# Stochastic heating and the density of a capacitive discharge

**Question.** A symmetric capacitive nitrogen discharge runs at 27.12 MHz and 5 mTorr. Its electrons are heated by collisionless reflection from two equal high-voltage sheaths. Show in two ways that at fixed electron temperature the plasma density at the sheath boundary obeys $n_s\propto\omega^2V_1$, find the coefficient, and list the premises of each derivation.

## Result to be shown

$$
S=C\sqrt{\frac me}\,\varepsilon_0\omega^2\sqrt{T_e}\,V_1,\qquad
n_s=\frac{S}{e\,u_B(E_c+2T_e)},
$$

$$
C=\sqrt{\frac8\pi}\,\frac{3}{32\,b},\qquad b=\frac5{12}-\frac{2^9}{3^3\,5^2\,\pi^2}.
$$

The value of $C$ is 0.440.

## Conventions and common model

$S$ is the electron heating power per unit area at one sheath, and $V_1$ is the amplitude of the fundamental of the voltage across one sheath. $T_e$ and $E_c$ are in volts, so the thermal energy is $eT_e$. $E_c$ is the collisional energy loss per electron–ion pair created. Here $e>0$, $m$ is the electron mass, $M$ the ion mass, and

$$u_B=\sqrt{eT_e/M},\qquad \bar v=\sqrt{8eT_e/(\pi m)}.$$

The coordinate $x$ runs from the plasma–sheath boundary, $x=0$, to the electrode, $x=s_m$. The ion density $n(x)$ is constant in time. Electrons neutralise the ions up to a moving edge $s(t)$, and none lie beyond it. A sinusoidal current moves the edge. With $\phi=\omega t$, the ion charge per area between $x=0$ and the edge is

$$q=q_0(1-\cos\phi),\qquad e\,n(s)\frac{ds}{dt}=\frac{dq}{dt}=\omega q_0\sin\phi .$$

The edge is at $x=0$ for $\phi=0$ and touches the electrode for $\phi=\pi$. Let $Q(x)=\int_0^x e\,n\,dx'$. Gauss's law gives the field $(Q-q)/\varepsilon_0$ for $x>s$ and, to the order used for the ions, zero for $x<s$. Ions feel the time-averaged field $\bar E$, do not collide in the sheath, and carry the flux $\Gamma=n_su_B$. Angle brackets denote averages over a cycle.

The high-voltage limit means $K\to\infty$, where

$$K=\frac{q_0^2}{\varepsilon_0e\,n_sT_e}.$$

The leading power of $K$ is kept.

## Derivation A: reflection in velocity space, sheath resolved in phase (10 marks)

**A1. Energy given to one electron.** Let the edge move with $u=ds/dt$. An electron arriving with velocity $v>u$ leaves with $2u-v$. It gains

$$\tfrac m2\left[(2u-v)^2-v^2\right]=-2mu(v-u).$$

Electrons reach the edge at the rate $(v-u)f\,dv$ per area. Hence

$$S=-2m\left\langle u\int_u^\infty(v-u)^2f\,dv\right\rangle .$$

**A2. Slow edge.** Let the arriving electrons, $v>u$, be distributed as in a Maxwellian with temperature $T_e$ and density $n(s)$. The bulk drift $\omega q_0\sin\phi/(en_s)$ is smaller than $u$ by the factor $n(s)/n_s$ and is dropped in the high-voltage limit. For $|u|\ll\bar v$,

$$\int_u^\infty(v-u)^2f\,dv=n(s)\left[\frac{eT_e}{2m}-\frac{u\bar v}{2}+\frac{u^2}{2}+O(u^3)\right].$$

The first term gives no power, because $\langle n(s)u\rangle=\langle dq/dt\rangle/e=0$. The third gives none either, because $n(s)u^3$ is odd in $\phi$. To second order,

$$S=m\bar v\,\langle n(s)u^2\rangle. \tag{A}$$

**A3. Ion density.** Label each position $x$ by the phase $\phi$ in $(0,\pi)$ at which the edge passes it. The field there is nonzero while the edge phase lies between $-\phi$ and $\phi$, so

$$\bar E=\frac{q_0}{\pi\varepsilon_0}\int_0^\phi(\cos\phi'-\cos\phi)\,d\phi'=\frac{q_0}{\pi\varepsilon_0}(\sin\phi-\phi\cos\phi).$$

The ion speed is $w=u_Bn_s/n$. Insert $dx=q_0\sin\phi\,d\phi/(en)$ into $Mw\,dw=e\bar E\,dx$:

$$\frac{d}{d\phi}\frac{n_s}{n}=\frac K\pi\sin\phi(\sin\phi-\phi\cos\phi).$$

With $n=n_s$ at $\phi=0$, integration gives

$$\frac{n_s}{n}=1+\frac K\pi h(\phi),\qquad h=\frac\phi2+\frac{\phi\cos2\phi}{4}-\frac{3\sin2\phi}{8}.$$

**A4. Heating power.** Let $u_0=\omega q_0/(en_s)$. Then $u=u_0\sin\phi\,(n_s/n)$, and the leading part of (A) is

$$S=m\bar v n_su_0^2\,\frac{K}{\pi}\,\frac1\pi\int_0^\pi h\sin^2\phi\,d\phi .$$

The three terms of $h$ contribute $\pi/8$, $-\pi/32$ and $0$ to the average, in total $3\pi/32$. Since $n_su_0^2=\omega^2K\varepsilon_0T_e/e$,

$$S=\frac3{32}\,\frac{m\bar v}{e}\,\varepsilon_0\omega^2\,T_eK^2 .$$

**A5. Voltage amplitude.** The voltage from the edge to the electrode is

$$V(\phi)=\frac{q_0}{\varepsilon_0}\int_\phi^\pi(\cos\phi-\cos\psi)\frac{ds}{d\psi}\,d\psi,\qquad
\frac{ds}{d\psi}=\frac{q_0K}{\pi en_s}h(\psi)\sin\psi .$$

Its fundamental is $V_1\cos\phi$ with $V_1=(2/\pi)\int_0^\pi V\cos\phi\,d\phi$. Exchange the order of integration. The inner integral is

$$\frac2\pi\int_0^\psi(\cos\phi-\cos\psi)\cos\phi\,d\phi=\frac1\pi\left(\psi-\tfrac12\sin2\psi\right),$$

and therefore

$$V_1=\frac{T_eK^2}{\pi^2}\int_0^\pi h\sin\psi\left(\psi-\tfrac12\sin2\psi\right)d\psi .$$

Sort the integrand by powers of $\psi$ outside the trigonometric functions:

- the terms in $\psi^2$ give $5\pi^2/12-41/27$;
- the terms in $\psi$ give $14/25$;
- the remaining term gives $1/5$.

The sum is $5\pi^2/12-2^9/(3^3\,5^2)=\pi^2b$, so $V_1=bT_eK^2$. Eliminating $T_eK^2$,

$$S=\frac{3}{32b}\frac{m\bar v}{e}\varepsilon_0\omega^2V_1
=C\sqrt{\frac me}\,\varepsilon_0\omega^2\sqrt{T_e}\,V_1 .$$

**A6. Power balance.** In the steady state with no mean current, each sheath loses $n_su_B$ ions and as many electrons per area and time. Each lost pair is replaced at the cost $eE_c$. An electron leaving with the flux of a Maxwellian carries the mean energy $eT_e$ in its normal motion and $eT_e/2$ in each of two tangential motions, together $2eT_e$. With these two losses as the closure of the electron energy balance,

$$S=e\,n_su_B(E_c+2T_e),$$

which gives the stated $n_s$. Inserting $u_B$ cancels the explicit $\sqrt{T_e}$:

$$\boxed{\,n_s=C\,\frac{\sqrt{mM}\,\varepsilon_0\,\omega^2V_1}{e^2(E_c+2T_e)}\,}$$

At fixed $T_e$ and $E_c$, therefore, $n_s\propto\omega^2V_1$.

## Derivation B: diffusion in energy, sheath described by charge moments (10 marks)

**B1. Electrons in a static barrier.** Ahead of the edge the electron density equals $n(x)$. A Boltzmann distribution has this density if the electron potential energy is $W(x)=eT_e\ln(n_s/n)$, which is constant in time. The one-dimensional velocity distribution then depends on the energy $\mathcal E=\tfrac12mv^2+W$ alone:

$$f=n_s\sqrt{\frac{m}{2\pi eT_e}}\;e^{-\mathcal E/eT_e}.$$

Because $v\,dv=d\mathcal E/m$ at fixed $x$, electrons arrive at the rate $f\,d\mathcal E/m$ per area.

**B2. Current in energy space.** One encounter with the edge maps an electron's energy and time at a fixed plane to new values. Energy and time are canonical variables, so the map preserves area in the $(\mathcal E,t)$ plane. Let the line of constant final energy $\mathcal E$ have the initial energies $\mathcal E-\delta(t)$. The net number that rises through this level, per area and time, is

$$\mathcal J=\frac1m\left\langle\int_{\mathcal E-\delta}^{\mathcal E}f\,d\mathcal E'\right\rangle
=\frac1m\left\langle\delta\,f-\tfrac12\delta^2\frac{df}{d\mathcal E}\right\rangle .$$

Area preservation requires $\langle\delta\rangle=0$. A slow edge with velocity $u$ changes the energy by $-2muv$ to first order, so $\delta^2=4m^2u^2v^2$. Electrons with $\mathcal E<W(s)$ turn back in the static barrier and have $\delta=0$.

**B3. Heating power.** Every electron that rises through an interval $d\mathcal E$ takes up that energy, hence $S=\int\mathcal J\,d\mathcal E$. With $v^2=2(\mathcal E-W)/m$ and one integration by parts,

$$S=-4\left\langle u^2\int_W^\infty(\mathcal E-W)\frac{df}{d\mathcal E}\,d\mathcal E\right\rangle
=4\left\langle u^2\int_W^\infty f\,d\mathcal E\right\rangle .$$

The last integral is $n(s)\sqrt{m\,eT_e/(2\pi)}=n(s)\,m\bar v/4$. Now use $e\,n(s)u=dq/dt$ and integrate by parts over the cycle:

$$S=\frac{m\bar v}{e}\left\langle\frac{dq}{dt}\frac{ds}{dt}\right\rangle=-\frac{m\bar v}{e}\,\omega^2q_0\,\langle s\cos\phi\rangle .$$

The heating is thus fixed by the first harmonic of the edge position.

**B4. Edge position as a third moment.** Use the charge $Q$ as the coordinate of the ions. Since $dQ/dx=e\Gamma/w$, the equation of motion $Mw\,dw/dx=e\bar E$ becomes

$$M\Gamma\frac{dw}{dQ}=\bar E=\frac{\langle(Q-q)_+\rangle}{\varepsilon_0},$$

where $(\cdot)_+$ is the positive part. In the high-voltage limit the entry speed is dropped. Two integrations, the second with $dx/dQ=w/(e\Gamma)$, give

$$w=\frac{\langle(Q-q)_+^2\rangle}{2\varepsilon_0M\Gamma},\qquad x=\frac{\langle(Q-q)_+^3\rangle}{6\,\varepsilon_0eM\Gamma^2}.$$

Let the edge be at phase $\phi$ and let the average run over an independent phase $\alpha$. Then $Q-q=q_0D$ with $D=\cos\alpha-\cos\phi$, and

$$s(\phi)=\frac\ell6\,\langle D_+^3\rangle_\alpha,\qquad \ell=\frac{q_0^3}{\varepsilon_0eM\Gamma^2}.$$

At the electrode $\cos\phi=-1$, so $s_m=\ell\langle(1+\cos\alpha)^3\rangle/6=5\ell/12$.

**B5. First harmonic by symmetry.** Average over both phases. The exchange $(\alpha,\phi)\to(\pi-\phi,\pi-\alpha)$ leaves $D$ unchanged and turns $\cos\phi$ into $-\cos\alpha$. Taking half the sum of the two forms,

$$-\langle D_+^3\cos\phi\rangle=\tfrac12\langle D_+^4\rangle=\tfrac14\langle D^4\rangle=\tfrac14\left(2\cdot\tfrac38+6\cdot\tfrac14\right)=\tfrac9{16}.$$

Hence $-\langle s\cos\phi\rangle=3\ell/32$ and

$$S=\frac{3}{32}\,\frac{m\bar v}{e}\,\omega^2q_0\ell .$$

**B6. Voltage from the sheath width.** Differentiate $V=\int_s^{s_m}(Q-q)\,dx/\varepsilon_0$. The integrand vanishes at the edge, so

$$\frac{dV}{d\phi}=-\frac{q_0\sin\phi}{\varepsilon_0}(s_m-s).$$

Integration by parts in $V_1=2\langle V\cos\phi\rangle$ gives

$$V_1=\frac{2q_0}{\varepsilon_0}\langle(s_m-s)\sin^2\phi\rangle=\frac{q_0}{\varepsilon_0}\left[s_m-\frac{\ell}{3}\langle D_+^3\sin^2\phi\rangle\right].$$

The reflection $(\alpha,\phi)\to(\pi-\alpha,\pi-\phi)$ reverses $D$ and keeps $\sin^2\phi$, so the bracketed average is $\tfrac12\langle|D|^3\sin^2\phi\rangle$. Put $\phi=a+c$ and $\alpha=a-c$. Then $D=2\sin a\sin c$, and $a$ and $c$ are independent uniform phases. With

$$\langle|\sin a|^3\rangle=\frac4{3\pi},\qquad \langle|\sin a|^3\cos2a\rangle=-\frac4{5\pi},$$

one obtains

$$\langle D_+^3\sin^2\phi\rangle=4\cdot\frac12\left[\left(\frac4{3\pi}\right)^2-\left(\frac4{5\pi}\right)^2\right]=\frac{2^9}{3^2\,5^2\,\pi^2}.$$

Therefore $V_1=b\,q_0\ell/\varepsilon_0$. Eliminating $q_0\ell$ gives

$$S=\frac3{32b}\frac{m\bar v}{e}\varepsilon_0\omega^2V_1 .$$

**B7. Energy over one electron lifetime.** Let $N$ be the number of electrons per area in the half of the discharge that belongs to one sheath. An electron lives for the mean time $N/(n_su_B)$ and gains energy at the mean rate $S/N$, so it gains $S/(n_su_B)$ in its life. In the steady state this pays for its creation, $eE_c$, and for the kinetic energy it takes away. The flux of a Maxwellian is distributed in kinetic energy $\epsilon$ as $\epsilon\,e^{-\epsilon/eT_e}$, with mean $2eT_e$. Hence

$$\frac{S}{n_su_B}=e(E_c+2T_e),\qquad n_s=\frac{C\sqrt{m/e}\;\varepsilon_0\omega^2\sqrt{T_e}\,V_1}{e\,u_B(E_c+2T_e)}.$$

The coefficient and the scaling agree with derivation A.

## Numerical case

The model takes N$_2^+$ with mass 28 amu as the sole ion. Assumed parameters are $T_e=$ 3 V, $E_c=$ 100 V and $V_1=$ 200 V. The formulas give

| quantity | value |
|---|---|
| heating power $S$ | 93.5 W/m² |
| boundary density $n_s$ | 1.71 × 10¹⁵ m⁻³ |
| $n_s$ at half the frequency, same $V_1$, $T_e$, $E_c$ | 4.28 × 10¹⁴ m⁻³ |
| sheath width $s_m=5\ell/12$ | 6.80 mm |

At fixed $V_1$ and $T_e$, $K$ is fixed. Then $q_0\propto\sqrt{n_s}\propto\omega$, the current amplitude $\omega q_0$ grows as $\omega^2$, and $s_m\propto q_0/n_s$ falls as $1/\omega$.

**Checks of the premises.**

- *Ion inertia.* The ratio of the ion plasma frequency at $n_s$ to $\omega$ is 0.0606.
- *Ion collisions.* For an assumed gas temperature of 300 K and an assumed ion collision cross section of 3 × 10⁻¹⁹ m², the ion mean free path is 20.7 mm, which exceeds $s_m$.
- *High voltage.* The entry speed divided by the speed gained in the sheath is $\frac43\big/K=$ 0.0952.
- *Slow edge.* Let $r=u/\sqrt{eT_e/m}=R_0\,h\sin\phi$ with $R_0^2=K^3\varepsilon_0m\omega^2/(\pi^2e^2n_s)$. The integral of A1, evaluated without expansion in $u$, multiplies $S$ by

$$G=\frac{\int_0^\pi\sin\phi\left[(1+r^2)\,\mathrm{erf}(r/\sqrt2)+\sqrt{2/\pi}\;r\,e^{-r^2/2}\right]d\phi}{\int_0^\pi\sqrt{8/\pi}\;r\sin\phi\,d\phi}.$$

At the tabulated density $G=$ 1.17. The tabulated values are those of the slow-edge law, with $G=1$. If $G$ is retained, the power balance contains $\omega$ and $n_s$ in the combination $n_s/\omega^2$ alone, so the scaling with $\omega^2$ survives a finite edge speed. $V_1$ enters $R_0$ through $K$, so the linear dependence on $V_1$ belongs to the slow-edge limit.

Step A2, the slow-edge expansion, is plotted against the unexpanded integral of A1 as the heating power at each edge phase, averaged over $\phi$ and $-\phi$, for $f=$ 27.12 MHz, $V_1=$ 200 V, $T_e=$ 3 V, $E_c=$ 100 V and the tabulated density. Both curves peak after $\phi=\pi/2$, and there the slow-edge law lies visibly below the unexpanded result. The ratio of the areas under the two curves is $G$.

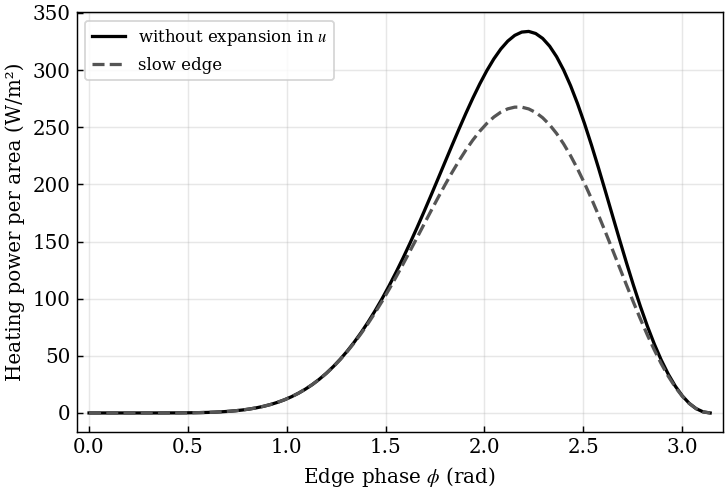

## What each route assumes (5 marks)

**Both routes** assume

- a sinusoidal current, a sharp electron edge that touches the electrode once per cycle, and ions that respond to the mean field without collisions;
- the high-voltage limit, a slow edge, and electrons that return to the sheath with no memory of the phase of their last encounter;
- heating by the sheaths alone, two equal sheaths, and losses $E_c+2T_e$ per pair, with work against the quasi-neutral field left out of the electron balance;
- $T_e$ and $E_c$ held fixed when $\omega$ or $V_1$ is varied.

**Derivation A** further postulates the distribution at the moving edge: for $v>u$, a Maxwellian with the local density $n(s)$ and no drift. It needs the reflection law of a hard wall and follows the density phase by phase.

**Derivation B** postulates a Boltzmann distribution in a static barrier, whose height follows from the ion density. It needs area preservation and energy steps small compared with $eT_e$. Its symmetry arguments use the sinusoidal form of $q(t)$.